Inferring the Tersoff–LeGoues barrier: coherent CdSe islands on ZnSe(001)

1. Data

Calculated excess energies E are listed for square CdSe pyramids of base edge s on a coherent CdSe wetting layer. They are made for this exercise and rounded as data are. The facet slope is t = tan θ = 0.2. E is measured from the same amount of CdSe in the flat layer.

s (nm)    E (eV)    y = E/s² (eV/nm²)
6         7.6       0.211
8         9.6       0.150
10        9.9       0.0990
12        6.1       0.0424

The errors of y are independent, with standard deviation u = 0.003 eV/nm², rounding included; s and t carry no error. Wanted: the surface parameter Γ, the elastic parameter c, the misfit, the critical size and the barrier.

2. Model

Premises: small slope, no edge energies, and one isotropic pair of shear modulus μ and Poisson ratio ν for film and substrate.

Surface term. Facets of energy γₑ per area replace a base of energy γₛ per area:

E_surf = s²(γₑ/cos θ − γₛ) = Γ t s²,   Γ = γₑ csc θ − γₛ cot θ

Elastic term. A film of local thickness h and biaxial stress σ exerts the force per area σ∇h on the half-space below. Being a gradient, this force has Fourier components parallel to their wavevectors k. For such a component the Airy stress function z e^(−kz) sin kx gives a surface displacement (1−ν)/(μk) times the force. Since 2π/k is the two-dimensional transform of 1/r, the relaxation energy is

E_el = −(c/2) ∬ ∇h·∇h′ / r dA dA′,   c = σ²(1−ν)/(2πμ)

For the pyramid the double integral is t²s³J, where J is a pure number. Along either base diagonal, ∇h has the component ±t/√2, which changes sign at the other diagonal. Hence J = 4T − Q, where T and Q are the integrals of 1/r over pairs of points in half the unit square (cut along a diagonal) and in the whole square.

Sort the pairs by separation vector; each vector is weighted by the overlap of the region with its shifted copy. For the triangle this overlap is ½(1 − r/R)², with R the longest chord in that direction. For the square it is (1−|x|)(1−|y|). With L = ln(1+√2), integration gives

T = (2+√2)L/3
Q = 4L − (4/3)(√2−1)
J = (4/3)(√2−1)(1+L)

The volume is V = s³t/6. With K = 3J = 3.117,

E = Γ t s² − (K/6) c t² s³ = 6^(2/3) Γ V^(2/3) t^(1/3) − K c V t

3. Barrier

Write a = Γt and b = Kct²/6, so E = as² − bs³. Setting dE/ds = 0 gives the maximum:

s_c = 2a/(3b) = 4Γ/(Kct)
V_c = (32/3) (Γ/(Kc))³ cot²θ
E* = 4a³/(27b²) = (16/3) Γ³ cot θ/(K²c²)

For misfit strain ε, isotropic elasticity gives σ = 2μ(1+ν)ε/(1−ν), hence

c = 2μ(1+ν)²ε²/[π(1−ν)]

At fixed Γ, θ and moduli, E* therefore scales as ε⁻⁴.

4. Inversion

Dividing E by s² gives a straight line in s: y = a − bs. With means s̄ and ȳ, and S = Σ(sᵢ−s̄)², least squares gives

b = −Σ(sᵢ−s̄)yᵢ/S = 0.0279 eV/nm³
a = ȳ + b s̄ = 0.376 eV/nm²

The squared residuals sum to 1.9 u²; the expected sum for four points and two fitted parameters is 2u².

The excess energy E is plotted against the base edge s at the fixed facet slope t = 0.2, as listed in the data and as given by as² − bs³ with the fitted a and b. The curve rises to the barrier E* = 10.2 eV at s_c = 9.01 nm, between the second and third data points, and falls beyond it.

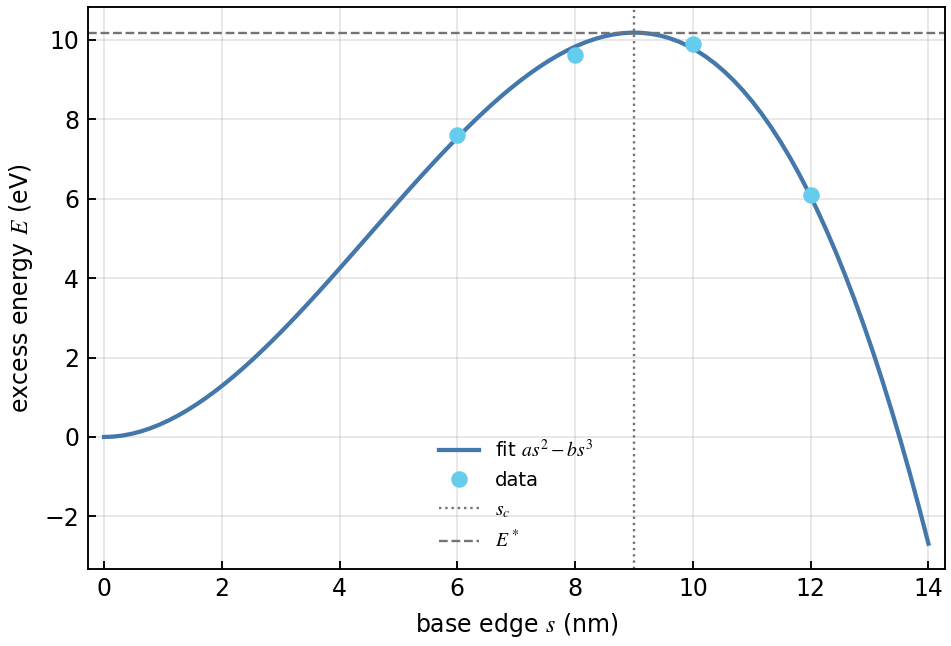

Then Γ = a/t = 1.88 eV/nm² and c = 6b/(Kt²) = 1.34 eV/nm³.

To obtain the misfit, we assume that the common moduli are the Voigt averages of ZnSe, from compiled values (Oses 2018): C₁₁ = 85.9 GPa, C₁₂ = 50.6 GPa, C₄₄ = 40.6 GPa. With B = (C₁₁+2C₁₂)/3,

μ = (C₁₁−C₁₂+3C₄₄)/5 = 31.4 GPa
ν = (3B−2μ)/(6B+2μ) = 0.284

The formula for c then yields |ε| = 6.83 percent. Its sign stays undetermined, because c contains ε².

5. How the errors carry through

The errors of ȳ and b are uncorrelated, so

var b = u²/S
var a = u²(1/4 + s̄²/S)
cov(a,b) = u² s̄/S

The covariance is positive: a steeper fitted line tends to have a higher intercept. To first order,

δE*/E* = 3 δa/a − 2 δb/b
(ΔE*/E*)² = 9 var a/a² + 4 var b/b² − 12 cov(a,b)/(ab)

For s_c the coefficients 3 and −2 become 1 and −1. Γ inherits the relative error of a, c that of b, and |ε| half that of c when the moduli are held fixed.

6. Result (one standard deviation)

Γ = 1.88 eV/nm², relative error 1.7 percent
c = 1.34 eV/nm³, relative error 2.4 percent
|ε| = 6.83 percent, relative error 1.2 percent
s_c = 9.01 nm, relative error 0.90 percent
E* = 10.2 eV, relative error 1.2 percent

Dropping the covariance would raise the relative error of E* to 6.9 percent. The barrier is thus better determined than c, although it contains c⁻²: the errors of Γ and c largely cancel in it. Carry the covariance along whenever you pass on fitted values of Γ and c.